\section*{Chern number modulo $n$ from rotation eigenvalues}

\subsection*{Premises and conventions}

\textbf{P1.} Independent electrons move in a two-dimensional crystal. Positions $r$ and wave vectors $k$ are vectors in the $xy$ plane; $r$ is continuous or runs over the orbital sites of a tight-binding model. Bloch states are $\psi=e^{ik\cdot r}u$ with $u$ lattice periodic, and inner products are taken over one unit cell. We write $k\equiv k'$ if $k-k'$ is a reciprocal lattice vector $G$. The primitive reciprocal vectors $b_1,b_2$ are ordered counterclockwise, and $\Gamma$ is the point $k=0$.

\textbf{P2.} The lowest $N$ bands are occupied, and a gap separates them from the others at every $k$. The occupied Bloch states at $k$ span an $N$-dimensional space $E_k=E_{k+G}$. The projector $\Pi(k)$ onto their periodic parts is a smooth function of $k$.

\textbf{P3.} The Hamiltonian commutes with the active, counterclockwise rotation by $2\pi/n$ about the $z$ axis, with $n=2$, 3, 4 or 6:
\begin{equation}
(\hat C_n\psi)(r)=S\,\psi(R_n^{-1}r),\qquad \hat C_n^{\,n}=(-1)^F .
\end{equation}
Here $R_n$ rotates vectors in the plane and $S$ is a constant unitary matrix on spin and orbital indices. For spin $1/2$ it contains the factor $e^{-i\pi\sigma_z/n}$. We set $F=1$ for half-integer spin and $F=0$ for integer spin or spinless particles. For a divisor $m$ of $n$ define $\hat C_m=\hat C_n^{\,n/m}$, so that $\hat C_m^{\,m}=(-1)^F$ too.

Since $k\cdot R_m^{-1}r=(R_mk)\cdot r$,
\begin{equation}\label{bloch}
\hat C_m\,(e^{ik\cdot r}u)=e^{i(R_mk)\cdot r}\,\hat C_mu ,
\end{equation}
and $\hat C_mu$ is again lattice periodic. The rotation preserves energies, so it maps $E_k$ unitarily onto $E_{R_mk}$. At a point with $R_mk\equiv k$ it maps $E_k$ onto itself, and the occupied states $j=1,\dots,N$ can be chosen as its eigenstates. Call the eigenvalues $\zeta_j,\theta_j,\xi_j,\eta_j$ for $m=2,3,4,6$ respectively. From $\zeta_j^2=\theta_j^3=(-1)^F$,
\begin{equation}\label{inv}
\zeta_j^{-1}=(-1)^F\zeta_j,\qquad \theta_j^{-2}=(-1)^F\theta_j .
\end{equation}

\subsection*{Berry curvature and its symmetry}

Near any $k$ choose a smooth orthonormal basis $u_1,\dots,u_N$ of the range of $\Pi(k)$. The connection, the curvature and the Chern number are defined with the signs
\begin{equation}\label{def}
A=i\sum_j\langle u_j|\nabla_ku_j\rangle,\qquad
\Omega=\partial_{k_x}A_y-\partial_{k_y}A_x,\qquad
C=\frac1{2\pi}\int_{\rm BZ}\Omega\,d^2k .
\end{equation}
A change of basis by a unitary matrix $W(k)$ adds $i\nabla_k\ln\det W$ to $A$. This term has no curl, so $\Omega$ is independent of the basis and is defined on the whole plane.

Equation \eqref{bloch} and $E_{k+G}=E_k$ give
\begin{equation}\label{proj}
\Pi(R_mk)=\hat C_m\Pi(k)\hat C_m^{-1},\qquad
\Pi(k+G)=e^{-iG\cdot r}\,\Pi(k)\,e^{iG\cdot r}.
\end{equation}
We may therefore take $\hat C_mu_j(k)$ as the basis at $R_mk$, and $e^{-iG\cdot r}u_j(k)$ as the basis at $k+G$. Both operators are unitary and independent of $k$, so they drop out of $\langle u_j|du_j\rangle$. The form $A\cdot dk$ is thus carried into itself. Rotations and translations preserve area and orientation, hence
\begin{equation}
\Omega(R_mk)=\Omega(k)=\Omega(k+G).
\end{equation}
Let $\mathcal D$ be a polygon whose $n$ images under the powers of $R_n$ tile a primitive cell of the reciprocal lattice. Each image carries the same flux, so
\begin{equation}\label{flux}
\int_{\mathcal D}\Omega\,d^2k=\frac{2\pi C}{n}.
\end{equation}

\subsection*{Parallel transport}

Let $\gamma$ be a piecewise smooth path $k(s)$ from $k_0$ to $k_1$. A family of states $\psi(s)=e^{ik(s)\cdot r}u(s)$ in $E_{k(s)}$ is called parallel if
\begin{equation}\label{par}
\Pi(k(s))\,\partial_su(s)=0 .
\end{equation}
Insert $u=\sum_lc_lu_l$ and project on $u_j$:
\begin{equation}\label{ode}
\partial_sc_j=i\sum_l\mathcal A_{jl}c_l,\qquad
\mathcal A_{jl}=i\langle u_j|\partial_su_l\rangle .
\end{equation}
Differentiating $\langle u_j|u_l\rangle=\delta_{jl}$ shows that $\mathcal A$ is Hermitian. The solution of this linear equation therefore defines a unitary map $T(\gamma)$ from $E_{k_0}$ to $E_{k_1}$. By \eqref{par} the map does not depend on the basis.

To turn maps into numbers, fix one orthonormal reference basis in each space $E_k$, the same for $k$ and $k+G$. No continuity in $k$ is required of these bases. In them define the phase factors
\begin{equation}
t(\gamma)=\det T(\gamma),\qquad
D_m(k)=\det\bigl(\hat C_m:E_k\to E_{R_mk}\bigr).
\end{equation}
If $R_mk\equiv k$, the initial and final bases coincide, and $D_m(k)$ is the product of the $N$ eigenvalues of $\hat C_m$ at $k$. Four rules follow.

\textbf{Rule 1 (joining and reversing).} Transport along consecutive paths is the product of the maps, so their factors $t$ multiply. Equation \eqref{par} is unchanged by $s\to-s$, so the reversed path has the factor $1/t(\gamma)$.

\textbf{Rule 2 (translation).} Along the shifted path $\gamma+G$ the same states $\psi(s)$ have the periodic parts $e^{-iG\cdot r}u(s)$. By \eqref{proj} these satisfy \eqref{par} whenever $u(s)$ does. The map is the same, and so are the reference bases at its ends:
\begin{equation}
t(\gamma+G)=t(\gamma).
\end{equation}

\textbf{Rule 3 (rotation).} By \eqref{proj}, $\Pi(R_mk)\,\partial_s\hat C_mu=\hat C_m\Pi(k)\,\partial_su$. The rotation thus takes a parallel family along $\gamma$ into a parallel family along $R_m\gamma$, which means $T(R_m\gamma)\,\hat C_m=\hat C_m\,T(\gamma)$. On the left $\hat C_m$ acts on $E_{k_0}$, on the right on $E_{k_1}$. Taking determinants,
\begin{equation}\label{rot}
\frac{t(R_m\gamma)}{t(\gamma)}=\frac{D_m(k_1)}{D_m(k_0)} .
\end{equation}

\textbf{Rule 4 (loops).} Let $\partial\mathcal D$ be the counterclockwise boundary of a convex polygon. A smooth basis exists on all of $\mathcal D$: transport a basis from one point along straight rays, and note that the solution of \eqref{ode} depends smoothly on the end point. The loop maps one space onto itself, so its determinant can be evaluated in this basis. Liouville's formula for \eqref{ode} gives the determinant as $\exp(i\int{\rm tr}\,\mathcal A\,ds)$, and ${\rm tr}\,\mathcal A\,ds=A\cdot dk$. By Stokes' theorem,
\begin{equation}\label{loop}
t(\partial\mathcal D)=\exp\Bigl(i\oint_{\partial\mathcal D}A\cdot dk\Bigr)
=\exp\Bigl(i\int_{\mathcal D}\Omega\,d^2k\Bigr).
\end{equation}

Apply this first to the parallelogram spanned by $b_1$ and $b_2$. Opposite sides differ by a reciprocal lattice vector and are traversed in opposite directions. They cancel by Rules 1 and 2, so $e^{2\pi iC}=1$ and $C$ is an integer. For a convex polygon that satisfies \eqref{flux},
\begin{equation}\label{key}
e^{2\pi iC/n}=t(\partial\mathcal D).
\end{equation}
It remains to choose $\mathcal D$ so that its boundary consists of pairs of segments related by symmetry.

\subsection*{Twofold axis}

Put $X=b_1/2$, $Y=b_2/2$ and $M=X+Y$. These points and $\Gamma$ are invariant, because $R_2k=-k\equiv k$ at each of them. Take for $\mathcal D$ the parallelogram with corners $-X$, $X$, $M$, $M-b_1$. Together with $R_2\mathcal D$ it fills a primitive cell. Its boundary is
\begin{equation}
-X\to\Gamma\to X\to M\to Y\to M-b_1\to-X .
\end{equation}
Define the straight paths $\alpha:\Gamma\to X$, $\beta:Y\to M$ and $\delta:X\to M$. The six segments are, in order: $R_2\alpha$ reversed, $\alpha$, $\delta$, $\beta$ reversed, $R_2\beta+b_2$, and $\delta-b_1$ reversed. The two copies of $\delta$ cancel. Equations \eqref{key} and \eqref{rot} give
\begin{equation}\label{two}
(-1)^C=\frac{t(\alpha)}{t(R_2\alpha)}\,\frac{t(R_2\beta)}{t(\beta)}
=\frac{D_2(\Gamma)}{D_2(X)}\,\frac{D_2(M)}{D_2(Y)}
=\prod_j\frac{\zeta_j(\Gamma)\,\zeta_j(M)}{\zeta_j(X)\,\zeta_j(Y)} .
\end{equation}

\subsection*{Threefold, fourfold and sixfold axes}

One construction covers these three cases. Let $\mathcal D$ be a convex quadrilateral that satisfies \eqref{flux}, with corners $\Gamma$, $p$, $q$ and $p'=R_np$ in counterclockwise order. Suppose that, for some divisor $m$ of $n$ and some $G$,
\begin{equation}\label{cond}
R_mq+G=q,\qquad R_mp'+G=p .
\end{equation}
Define the straight paths $\alpha:\Gamma\to p$ and $\beta:p'\to q$. By \eqref{cond}, $R_m\beta+G$ runs from $p$ to $q$. The boundary therefore consists of $\alpha$, $R_m\beta+G$, $\beta$ reversed and $R_n\alpha$ reversed. Rules 1 to 3 give
\begin{equation}
e^{2\pi iC/n}=\frac{t(\alpha)}{t(R_n\alpha)}\,\frac{t(R_m\beta)}{t(\beta)}
=\frac{D_n(\Gamma)}{D_n(p)}\,\frac{D_m(q)}{D_m(p')} .
\end{equation}
The two factors in the denominator belong to the successive maps $E_p\to E_{p'}\to E_{R_mp'}$, and the last space is $E_p$ by \eqref{cond}. Their product is the determinant of $\hat C_m\hat C_n$ on $E_p$, from which the reference bases drop out:
\begin{equation}\label{quad}
e^{2\pi iC/n}=\frac{D_n(\Gamma)\,D_m(q)}{\det\bigl(\hat C_m\hat C_n|_{E_p}\bigr)} .
\end{equation}

\textbf{Case $n=4$.} The lattice is square, with period $a$. In units of $\pi/a$ take $p=X=(1,0)$, $q=M=(1,1)$ and $p'=(0,1)$. This square is a quarter of the zone. Since $R_4q=(-1,1)$ and $R_4p'=(-1,0)$, condition \eqref{cond} holds with $m=4$ and $G=(2,0)$. With $\hat C_4\hat C_4=\hat C_2$,
\begin{equation}\label{four}
i^C=\prod_j\frac{\xi_j(\Gamma)\,\xi_j(M)}{\zeta_j(X)} .
\end{equation}

\textbf{Case $n=3$.} The lattice is triangular, with a primitive vector of length $a$ along $x$. In units of $4\pi/(3a)$ the vectors $g_\pm=(3/2,\pm\sqrt3/2)$ generate the reciprocal lattice. The hexagonal zone has the adjacent corners $K=(1,0)$ and $K'=(1/2,\sqrt3/2)$. Take $p=K$, $q=K'$ and $p'=(-1/2,\sqrt3/2)$. This rhombus is a third of the hexagon. Since $R_3q=(-1,0)$ and $R_3p'=(-1/2,-\sqrt3/2)$, condition \eqref{cond} holds with $m=3$ and $G=g_+$. Also $R_3K=K-g_-$, so $K$ is invariant under $R_3$, and $\hat C_3\hat C_3$ has the eigenvalues $\theta_j(K)^2$ there:
\begin{equation}\label{three}
e^{2\pi iC/3}=\prod_j\frac{\theta_j(\Gamma)\,\theta_j(K')}{\theta_j(K)^2} .
\end{equation}

\textbf{Case $n=6$.} Keep the same lattice and units. Take the edge midpoint $p=M=(3/4,-\sqrt3/4)$, the corner $q=K$, and the next midpoint $p'=(3/4,\sqrt3/4)$. This kite is a sixth of the hexagon. Since $R_3q=(-1/2,\sqrt3/2)$ and $R_3p'=(-3/4,\sqrt3/4)$, condition \eqref{cond} holds with $m=3$ and $G=g_-$. With $\hat C_3\hat C_6=\hat C_6^{\,3}=\hat C_2$,
\begin{equation}\label{six}
e^{i\pi C/3}=\prod_j\frac{\eta_j(\Gamma)\,\theta_j(K)}{\zeta_j(M)} .
\end{equation}

\subsection*{Result}

Remove the denominators with \eqref{inv}. In \eqref{two} each band supplies two factors $(-1)^F$, which cancel. In \eqref{four}, \eqref{three} and \eqref{six} each band supplies one. Under P1 to P3, with the signs of \eqref{def},
\begin{align}
n=2:&& (-1)^C&=\prod_{j=1}^N\zeta_j(\Gamma)\,\zeta_j(X)\,\zeta_j(Y)\,\zeta_j(M),\label{r2}\\
n=3:&& e^{2\pi iC/3}&=\prod_{j=1}^N(-1)^F\,\theta_j(\Gamma)\,\theta_j(K)\,\theta_j(K'),\label{r3}\\
n=4:&& i^C&=\prod_{j=1}^N(-1)^F\,\xi_j(\Gamma)\,\xi_j(M)\,\zeta_j(X),\label{r4}\\
n=6:&& e^{i\pi C/3}&=\prod_{j=1}^N(-1)^F\,\eta_j(\Gamma)\,\theta_j(K)\,\zeta_j(M).\label{r6}
\end{align}
Each left side is $e^{2\pi iC/n}$, so the eigenvalues fix $C$ modulo $n$. The factor $(-1)^F$ stands inside the product and contributes $(-1)^{FN}$ in all. The derivation used determinants on the whole occupied space, so the occupied bands may be degenerate or cross one another.

\textbf{Band inversion at $\Gamma$.} Write a $\hat C_n$ eigenvalue at $\Gamma$ as $e^{-2\pi iJ/n}$, where $J$ is the angular momentum modulo $n$. Compare two insulators with the same $n$, $F$ and $N$ whose occupied eigenvalues agree, except that one state at $\Gamma$ has $J'$ in place of $J$. Each of \eqref{r2} to \eqref{r6} contains that eigenvalue once. Dividing the two products gives
\begin{equation}\label{jump}
C'-C=J-J'\pmod n .
\end{equation}

\textbf{Band representations.} A band representation is spanned by exponentially localised orthonormal Wannier functions. Their Bloch sums form a basis of $E_k$ that is smooth and periodic in $k$. In this basis $u_j(k+G)=e^{-iG\cdot r}u_j(k)$, so $A$ is smooth and periodic, and Stokes' theorem on a primitive cell gives $C=0$. Hence, if one of the applicable products differs from 1, the occupied bands do not form a band representation.

\subsection*{Illustration: a model of a Cr-doped (Bi,Sb)$_2$Te$_3$ film}

We represent the film by a model whose form and parameters are assumed; the results are the model's. Each site of a triangular lattice carries four states: top or bottom surface (Pauli matrices $\tau$, with $\tau_z=\pm1$) and spin $1/2$ (Pauli matrices $\sigma$). Thus $F=1$. The Hamiltonian has a Dirac term for each surface, a tunnelling energy $w$ between the surfaces, and a uniform exchange energy $\Delta$ that stands for Cr moments polarised along $z$:
\begin{equation}
H(k)=v\,\tau_z(f_y\sigma_x-f_x\sigma_y)+w(k)\,\tau_x+\Delta\,\sigma_z .
\end{equation}
With the unit vectors $e_\nu=(\cos\frac{2\pi\nu}3,\sin\frac{2\pi\nu}3)$, $\nu=0,1,2$, and $x_\nu=a\,k\cdot e_\nu$,
\begin{equation}
f(k)=\frac2{3a}\sum_\nu e_\nu\sin x_\nu,\qquad
w(k)=w_0+\frac{4B}{3a^2}\sum_\nu(1-\cos x_\nu).
\end{equation}
The assumed values are $a=0.4$ nm, $v=0.3$ eV\,nm, $B=0.1$ eV\,nm$^2$, $w_0=20$ meV and $\Delta=50$ meV. The Fermi level is at zero energy.

\textbf{Symmetry.} $R_6$ permutes the six vectors $\pm e_\nu$, and each term of $f$ and $w$ is even in $e_\nu$. Hence $f(R_6k)=R_6f(k)$ and $w(R_6k)=w(k)$. It follows that $SH(k)S^{-1}=H(R_6k)$ with $S=e^{-i\pi\sigma_z/6}$. All orbitals sit on lattice sites, so $\hat C_6$ acts on $u$ as $S$. The model satisfies P3 with $n=6$, and therefore also with $n=3$.

\textbf{Blocks.} Let $|\pm\rangle$ be the eigenstates of $\tau_x$, which $\tau_z$ interchanges. For $\lambda=\pm1$ the pair $|\lambda,\uparrow\rangle$, $|{-\lambda},\downarrow\rangle$ is closed under $H$ and $S$. On this pair
\begin{equation}
h_\lambda=\mathbf d_\lambda\cdot\boldsymbol\sigma,\qquad
\mathbf d_\lambda=(vf_y,\,-vf_x,\,\mu_\lambda),\qquad
\mu_\lambda=\Delta+\lambda w(k).
\end{equation}
The energies are $\pm|\mathbf d_\lambda|$. Each block has one occupied band, with Chern number $C_\lambda$, and $C=C_++C_-$.

\textbf{Gap.} The vector $f$ vanishes when the three $\sin x_\nu$ are equal. Since $x_0+x_1+x_2=0$, there are two possibilities modulo $2\pi$. Either all $x_\nu$ are equal, which gives $\Gamma$, $K$ and $K'$. Or two of them add up to $\pi$, so that all three sines vanish, which gives the three edge midpoints related to $M$ by rotation. At these points
\begin{equation}
w(\Gamma)=w_0,\qquad w(M)=w_0+\frac{16B}{3a^2},\qquad
w(K)=w(K')=w_0+\frac{6B}{a^2}.
\end{equation}
The values of $\mu_\pm$ there are all nonzero, so P2 holds:
\begin{center}
\begin{tabular}{lccc}
point & $w$ (eV) & $\mu_+$ (eV) & $\mu_-$ (eV)\\ \hline
$\Gamma$ & $0.020$ & $0.070$ & $0.030$\\
$M$ & $3.353$ & $3.403$ & $-3.303$\\
$K$, $K'$ & $3.770$ & $3.820$ & $-3.720$
\end{tabular}
\end{center}
The gap at $\Gamma$ is $2|\Delta-w_0|=60$ meV.

\textbf{Eigenvalues.} At these points $h_\lambda=\mu_\lambda\sigma_z$. The occupied state has $\sigma_z=-{\rm sgn}\,\mu_\lambda$, so its $\hat C_m$ eigenvalue is $\exp(i\pi\,{\rm sgn}\,\mu_\lambda/m)$. In block $+$ all signs are positive. In block $-$ the sign is positive at $\Gamma$ and negative at $M$, $K$ and $K'$. Equation \eqref{r3} with $N=1$ gives
\begin{equation}
\begin{aligned}
e^{2\pi iC_+/3}&=-e^{i\pi/3}\,e^{i\pi/3}\,e^{i\pi/3}=1,\\
e^{2\pi iC_-/3}&=-e^{i\pi/3}\,e^{-i\pi/3}\,e^{-i\pi/3}=e^{2\pi i/3}.
\end{aligned}
\end{equation}
The threefold axis thus gives $C=1$ modulo 3. Equation \eqref{r6} gives
\begin{equation}
\begin{aligned}
e^{i\pi C_+/3}&=-e^{i\pi/6}\,e^{i\pi/3}\,e^{i\pi/2}=1,\\
e^{i\pi C_-/3}&=-e^{i\pi/6}\,e^{-i\pi/3}\,e^{-i\pi/2}=e^{i\pi/3},
\end{aligned}
\end{equation}
which sharpens this to $C=1$ modulo 6. For $0\le\Delta<w_0$ all signs in block $-$ would be negative and its product would be 1. Raising $\Delta$ through $w_0$ replaces $J=1/2$ by $J'=-1/2$ at $\Gamma$ and adds 1 to $C$ modulo 6, as \eqref{jump} requires.

\textbf{Direct integration.} Let $\vartheta,\varphi$ be the polar angles of $\mathbf d$. The lower state of $\mathbf d\cdot\boldsymbol\sigma$ is $u=(e^{-i\varphi}\sin\frac\vartheta2,\,-\cos\frac\vartheta2)$, so \eqref{def} gives $A=\sin^2\frac\vartheta2\,\nabla_k\varphi$. Its curl is
\begin{equation}
\Omega=\frac{\sin\vartheta}2\bigl(\partial_{k_x}\vartheta\,\partial_{k_y}\varphi-\partial_{k_y}\vartheta\,\partial_{k_x}\varphi\bigr)
=\frac{\mathbf d\cdot(\partial_{k_x}\mathbf d\times\partial_{k_y}\mathbf d)}{2|\mathbf d|^3}.
\end{equation}
Integrate this numerically over the triangle $\Gamma KK'$, whose six images tile the zone. The flux of block $-$ is $1.047$, so \eqref{flux} gives $C_-=1.000$. In block $+$ we have $\mu_+\ge\Delta+w_0>0$ at every $k$, so $\vartheta<\pi/2$. There $u$ is smooth and periodic in $k$, and Stokes' theorem gives $C_+=0$. The model film has $C=1$, in agreement with both residues, and its two occupied bands do not form a band representation.

The wave vector runs from near $\Gamma$ to $K$ in the figure, which shows $\cos\vartheta$ at the assumed $a$, $v$, $B$ and $w_0$; the limits $\pm1$ at the two ends are the signs of $\mu_\lambda$ that fix the rotation eigenvalues. For $\Delta=50$ meV, $\mathbf d_-$ turns from the north pole to the south pole, while $\mathbf d_+$ stays in the northern hemisphere. For $\Delta=10$ meV, below $w_0$, $\mathbf d_-$ starts at the south pole and returns to it without crossing the equator.

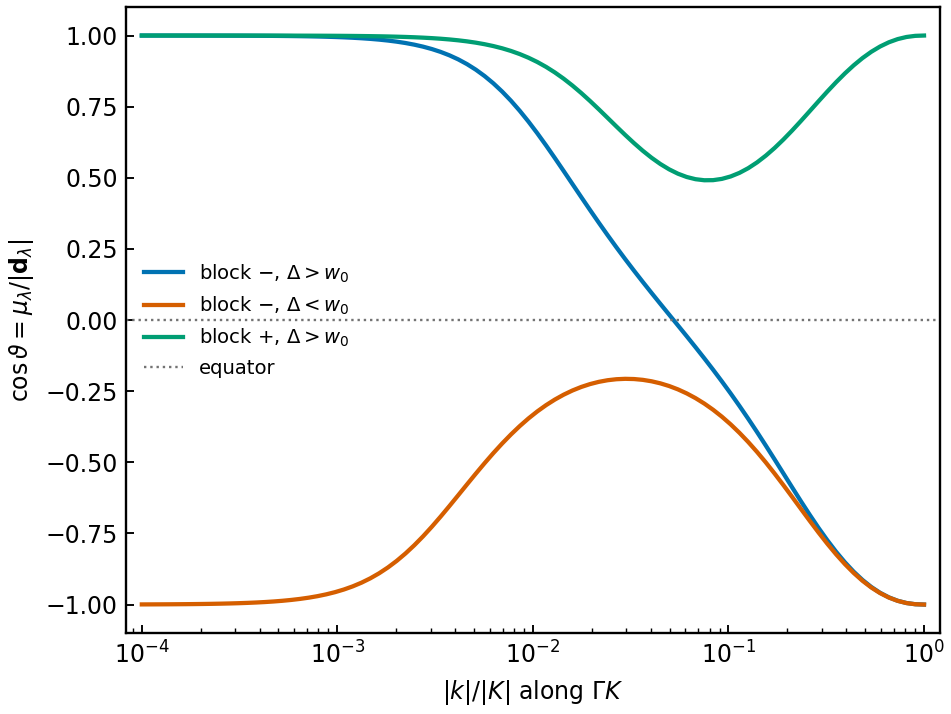

